Dipolar suppression of fluctuations in a uniaxial ferroelectric: limits and scaling

Cover each answer and predict it first.

1. The spectrum

Take a model uniaxial ferroelectric memory oxide, in bulk, above its transition. Its polarisation P points along z. The Landau energy density is (a/2)P² + (g/2)|∇P|², with a = α(T − T₀) and α, g > 0. The background permittivity ε = ε₀ε_b is isotropic; α, g and ε do not depend on T. There is no free charge, fluctuations are Gaussian and classical, and P(r) = V^(−1/2) Σ P_q exp(iq·r), with 0 < q < Λ.

Pause: what field accompanies P_q?

With D = εE + P and E parallel to q, div D = 0 gives E_q = −q q_z P_q/(εq²). Its energy, ½ε|E_q|², adds q_z²/(εq²) to the stiffness. Equipartition then gives

⟨|P_q|²⟩ = kT/A, A = a + gq² + μ²/ε, μ = q_z/q.

2. Dimensional analysis

Pause: which lengths can you form?

There are three: ξ = √(g/a), λ = √(εg) and 1/Λ. They leave two pure numbers:

x = εa = (λ/ξ)², y = (λΛ)².

Raising T − T₀ raises x; raising g or Λ raises y; raising ε raises both.

Pause: for x ≪ 1, how does q_z scale with the transverse wave vector p?

Balancing gp² against q_z²/(εp²) gives q_z ~ λp². In d dimensions with one polar axis, p ~ a^(1/2) and q_z ~ a, so the integral I = ∫ dᵈq/(2π)ᵈ A⁻² scales as a^((d−3)/2) for 1 < d < 3. At d = 3 the power becomes a logarithm. Without the dipolar term the exponent is (d−4)/2. A quartic energy term receives a lowest-order fluctuation correction proportional to I, so the upper critical dimension falls from 4 to 3.

3. Heat capacity

The Gaussian free energy density is (kT/2)∫ d³q/(2π)³ ln A, up to terms independent of a. Two temperature derivatives give one term in ∫A⁻¹, bounded as a → 0 at fixed Λ, and the growing term

Δc = ½kT²α² I = 2c₀S, c₀ = kT²α²√ε/(32πg^(3/2)).

With s = λq,

S = (4/π) ∫₀^√y ds ∫₀¹ dμ s²/(x + s² + μ²)².

Pause: do the s integral first, for Λ → ∞.

It gives π/[4√(x + μ²)], hence S∞ = arsinh(1/√x).

Small x: S∞ = ½ ln(4/x) + x/4 + …
Large x: S∞ = x^(−1/2)[1 − 1/(6x) + …]

With t = (T − T₀)/T₀, the first line gives Δc ≈ c₀ ln(1/t) plus a constant. The second starts with the short-range law Δc = kT²α²/(16πg^(3/2)√a), whose singular factor is t^(−1/2).

Pause: where do the two leading forms meet?

They never do. With z = 1/√x, their gap z − ln(2z) is positive and smallest at z = 1. This places the crossover at x = 1, where ξ = λ.

The plot below shows S∞ against x, for Λ → ∞, together with its two leading forms. The full result runs between them, leaving the short-range power law at large x and joining the logarithm at small x. The two forms come closest at the marked crossover without touching.

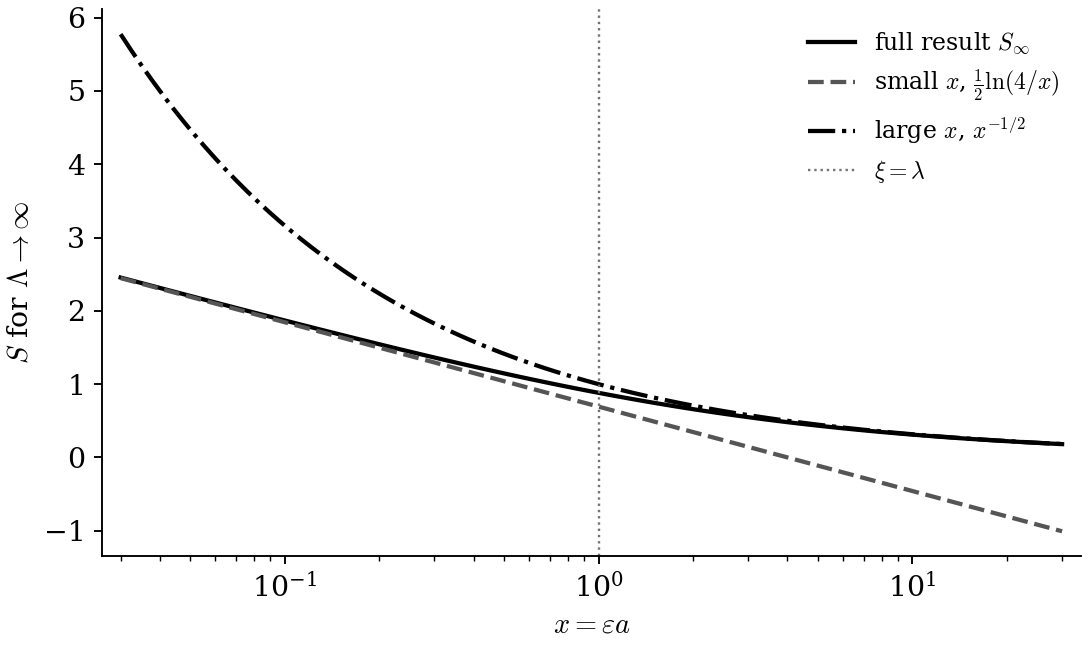

4. The cutoff

For y ≫ 1 and y ≫ x, the missing tail has A ≈ gq², so S ≈ S∞ − 4/(π√y).

For x ≪ y ≪ 1, extend the μ integral to infinity, then subtract ∫₁^∞ dμ/μ⁴ = 1/3:

S ≈ ½ ln(4y/x) − 1 + 3x/(4y) − 4y^(3/2)/(9π).

The leading forms agree at y = e², which marks this crossover. At fixed Λ the tail stays finite as x → 0, so the cutoff leaves the coefficient of ln(1/t) unchanged.

5. The scattering disc

Let the diffuse X-ray intensity be proportional to ⟨|P_q|²⟩, with q measured from a Bragg peak.

Pause: what shape is the half-maximum surface?

It obeys A = 2a. Its transverse radius is 1/ξ. Maximising q_z² = μ²(a − μ²/ε)/g gives, for x ≤ 2, a half-thickness λ/(2ξ²). The thickness-to-diameter ratio is √x/2: a disc normal to z when x ≪ 1. For x ≥ 2 the maximum sits at μ = 1 and the ratio is √(1 − 1/x) ≈ 1 − 1/(2x), approaching a sphere.

6. Numbers for the model

Assumed parameters are T₀ = 500 K, ε_b = 10, Λ = 8 nm⁻¹, α = 1/(ε₀C) with C = 2000 K, and g = ℓ²/ε₀ with ℓ = 0.1 nm. Then λ = 0.316 nm and y = 6.40. Since y lies between 1 and e², S is integrated numerically.

T − T₀ (K) | x | ξ (nm) | disc ratio | S∞ | S
2 | 0.0100 | 3.16 | 0.0500 | 3.00 | 2.51
20 | 0.100 | 1.00 | 0.158 | 1.87 | 1.39
200 | 1.00 | 0.316 | 0.500 | 0.881 | 0.437

The crossover x = 1 lies at T − T₀ = C/ε_b = 200 K. At 2 K above T₀, c₀ = 2.74 × 10⁴ J m⁻³ K⁻¹ and Δc = 1.37 × 10⁵ J m⁻³ K⁻¹. For Λ → ∞, the dipolar term reduces Δc there to 0.300 of its short-range value.

Last prediction: what does a tenfold reduction of t do when x ≪ 1 and x ≪ y?

It adds c₀ ln 10 to Δc; the short-range law would multiply Δc by √10.